# Strain shift of an adatom's hopping barrier: solution key

## Question

A Ga adatom hops on a terrace of a GaAs(001) film that is strained equibiaxially in its plane. The periodic cell holds the slab and one adatom, and its area at zero strain is $A_c$. Strain is measured from that cell, with $e>0$ for stretching. The surface stress of the cell is defined by the energy derivative at zero strain,

$$s_{ij}=\frac{1}{A_c}\left.\frac{\partial E}{\partial \varepsilon_{ij}}\right|_{\varepsilon=0},$$

where $E$ is the energy of the whole cell. Positive $s_{xx}$ means that stretching along $x$ raises the energy.

For the model, let $\theta$ be the adatom's position along the hop in scaled units, so that one hop raises $\theta$ by $2\pi$. With strains $\varepsilon_x,\varepsilon_y$ along the cell axes and no shear,

$$E=P_x\varepsilon_x+P_y\varepsilon_y-\tfrac12\left(V+Q_x\varepsilon_x+Q_y\varepsilon_y\right)\cos\theta+\tfrac12G(\varepsilon_x+\varepsilon_y)\sin\theta .$$

All parameters are assumed, so the numerical results belong to the model and not to the material:

| Parameter | Assumed value |
|---|---|
| $A_c$ | 2.5 nm² |
| $V$ | 0.6 eV |
| $P_x,\ P_y$ | 6 eV, 3 eV |
| $Q_x,\ Q_y$ | 3.5 eV, 1.5 eV |
| $G$ | 4 eV |

(a) Derive the first-order change of the barrier and show that atomic relaxation leaves it unchanged.

(b) Find the stresses of the model at the minimum and the saddle.

(c) Solve the model's barrier in closed form at equibiaxial strain $e$.

(d) Compare it with the general statement, to second order and in numbers.

(e) Find the change of the hop rate at 850 K for strains of 1 % and −1 %, with an unchanged prefactor.

(f) Find the errors made by using the strain derivative of the surface energy in place of the stress, and by evaluating the stress at a badly located saddle.

## (a) General statement (6 marks)

Collect the internal coordinates of all atoms, heights included, in a vector $u$, with rigid translations removed. The premises are that $E(e,u)$ is twice continuously differentiable and that, at $e=0$, the minimum and the saddle are stationary points with an invertible Hessian $H_{ab}=\partial^2E/\partial u_a\partial u_b$. The implicit function theorem then continues each of them to a stationary point $u^*(e)$ at small strain.

The relaxed energy of either state is $F(e)=E(e,u^*(e))$. Its derivative is

$$F'(e)=\frac{\partial E}{\partial e}+\sum_a\frac{\partial E}{\partial u_a}\frac{du^*_a}{de}=\frac{\partial E}{\partial e},$$

because every force $-\partial E/\partial u_a$ vanishes at a stationary point. This holds at a saddle as well as at a minimum, since the sign of the curvature does not enter.

For equibiaxial strain $\varepsilon_{ij}=e\,\delta_{ij}$, the chain rule gives $F'(0)=A_c(s_{xx}+s_{yy})=A_c\,\mathrm{Tr}\,s$. The barrier is $B=F_{\rm sad}-F_{\rm min}$, hence

$$\boxed{B(e)-B(0)=A_c\,e\,\mathrm{Tr}\left(s^{\rm sad}-s^{\rm min}\right)+O(e^2)}$$

The stresses belong to configurations that are relaxed at zero strain. The further relaxation caused by the strain has no first-order effect.

The second derivative shows where that relaxation enters. Differentiating the stationarity condition gives $du^*/de=-H^{-1}g$ with $g_a=\partial^2E/\partial u_a\partial e$. Therefore

$$F''(0)=\frac{\partial^2E}{\partial e^2}-g^{T}H^{-1}g .$$

## (b) Stresses of the model (3 marks)

At zero strain $E=-\tfrac12V\cos\theta$. With $V>0$ the minimum is at $\theta=0$, the saddle is at $\theta=\pi$, and the barrier is $V$. With a single coordinate, the saddle is the maximum along $\theta$.

Differentiation at fixed $\theta$ gives, for $i=x,y$,

$$s_{ii}^{\rm min}=\frac{P_i-Q_i/2}{A_c},\qquad s_{ii}^{\rm sad}=\frac{P_i+Q_i/2}{A_c}.$$

| State | $s_{xx}$ (N/m) | $s_{yy}$ (N/m) | $\mathrm{Tr}\,s$ (N/m) |
|---|---|---|---|
| Minimum | 0.272 | 0.144 | 0.417 |
| Saddle | 0.497 | 0.240 | 0.737 |

The terms $P_x$ and $P_y$, common to both states, cancel in the difference:

$$A_c\,\mathrm{Tr}\left(s^{\rm sad}-s^{\rm min}\right)=Q_x+Q_y\equiv Q .$$

The predicted slope of the barrier is $Q=$ 5 eV per unit strain, or 50 meV per percent.

## (c) Closed solution (4 marks)

Set $\varepsilon_x=\varepsilon_y=e$ and $P=P_x+P_y$:

$$E=Pe-\tfrac12(V+Qe)\cos\theta+Ge\sin\theta .$$

The condition $\partial E/\partial\theta=0$ reads $\tfrac12(V+Qe)\sin\theta+Ge\cos\theta=0$. For $V+Qe>0$, which holds at every strain used below, its solutions are

$$\theta_{\rm min}=-\arctan\frac{2Ge}{V+Qe},\qquad \theta_{\rm sad}=\pi+\theta_{\rm min}.$$

The cosine and sine terms combine into one sinusoid of amplitude $\tfrac12\sqrt{(V+Qe)^2+(2Ge)^2}$. The barrier is twice this amplitude:

$$\boxed{B(e)=\sqrt{(V+Qe)^2+(2Ge)^2}}$$

At a strain of 1 % both stationary points move by 0.122 rad. The adatom therefore does relax in this model.

## (d) Comparison (4 marks)

Expansion about $e=0$ gives

$$B(e)=V+Qe+\frac{2G^2}{V}e^2+O(e^3).$$

The linear coefficient is the $Q$ found from the stresses in (b). The coupling $G$, which moves the adatom, is absent from it.

The quadratic term also follows from the general formula in (a). Here $\partial^2E/\partial e^2=0$. At the minimum $g=G$ and $H=V/2$, so relaxation changes the energy by $-G^2e^2/V$. At the saddle $g=-G$ and $H=-V/2$, so the change is $+G^2e^2/V$. The difference is $2G^2e^2/V$, as in the expansion.

If the adatom is frozen at $\theta=0$ and $\theta=\pi$, the energy difference is $V+Qe$ at any strain. The departure of the relaxed barrier from this line is

$$B(e)-(V+Qe)=\frac{(2Ge)^2}{B(e)+V+Qe}\ge0,$$

which follows from $B^2-(V+Qe)^2=(2Ge)^2$.

| Strain (%) | Linear law (eV) | Closed solution (eV) | Difference (meV) |
|---|---|---|---|
| −2 | 0.5000 | 0.5250 | 25.0 |
| −1 | 0.5500 | 0.5558 | 5.79 |
| 1 | 0.6500 | 0.6549 | 4.90 |
| 2 | 0.7000 | 0.7181 | 18.1 |

The difference is positive for both signs of strain. If $G=0$, the stationary points stay at $0$ and $\pi$, and the linear law equals the model's barrier throughout $V+Qe>0$.

The closed solution touches the linear law at zero strain and rises above it on both sides, with a gap that widens as the strain grows in magnitude. The two barriers are plotted against equibiaxial strain for $V=$ 0.6 eV, $Q=$ 5 eV and $G=$ 4 eV.

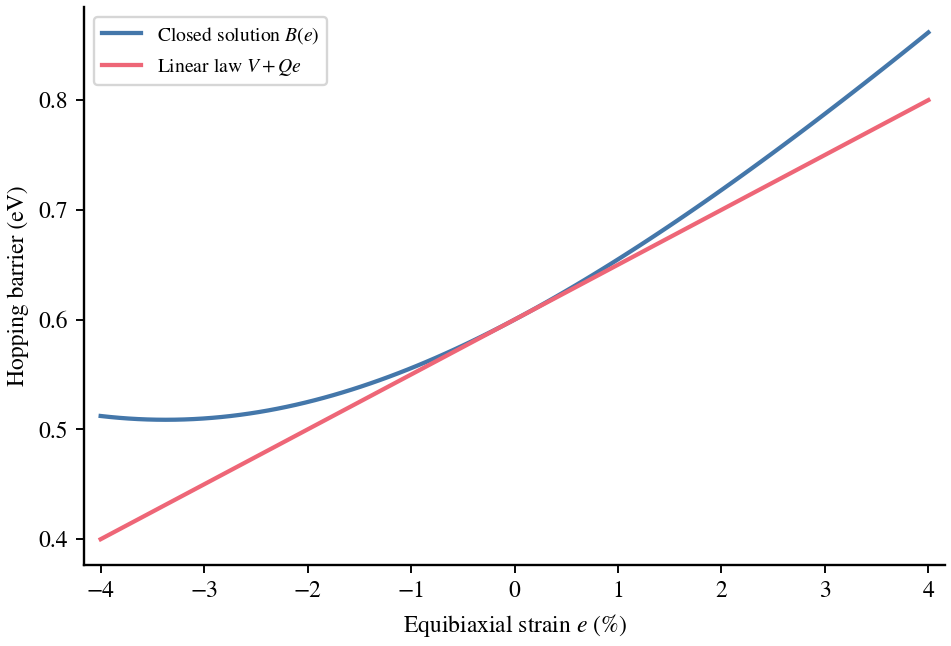

## (e) Hop rate (2 marks)

With a rate $\nu\exp(-B/k_BT)$ and the same $\nu$ at both strains,

$$\frac{\Gamma(e)}{\Gamma(0)}=\exp\left[-\frac{B(e)-V}{k_BT}\right].$$

| Strain (%) | Ratio from closed solution | Ratio from linear law |
|---|---|---|
| 1 | 0.473 | 0.505 |
| −1 | 1.83 | 1.98 |

For these parameters the saddle has the larger stress trace. At these two strains, stretching slows the hop and compression speeds it up.

## (f) Two errors (4 marks)

**Surface energy in place of stress.** Let $\gamma=E/A$ be the cell energy per current area, with $A=A_c(1+\varepsilon_x)(1+\varepsilon_y)$. Differentiating $E=A\gamma$ at zero strain gives

$$s_{ii}=\gamma+\frac{\partial\gamma}{\partial\varepsilon_i}.$$

The two states differ in $\gamma$ by $V/A_c$. Omitting the first term on both axes therefore lowers the slope by $2V$, from $Q$ to

$$Q-2V .$$

In numbers, the wrong slope is 3.80 eV in place of 5 eV per unit strain.

**Badly located saddle.** At zero strain the stress trace at any $\theta$ obeys

$$A_c\,\mathrm{Tr}\,s(\theta)=P-\tfrac12Q\cos\theta+G\sin\theta .$$

Suppose the saddle is placed at $\pi-\delta$. The barrier at zero strain is then too low by $\tfrac12V(1-\cos\delta)$, which is of second order in $\delta$. The error of the slope is

$$G\sin\delta-\tfrac12Q(1-\cos\delta)=G\delta+O(\delta^2),$$

which is of first order. For $\delta=$ 0.1 rad the barrier error is 1.50 meV, and the slope error is 0.387 eV per unit strain. The cancellation in (a) thus requires vanishing forces in the zero-strain configurations from which the stresses are taken.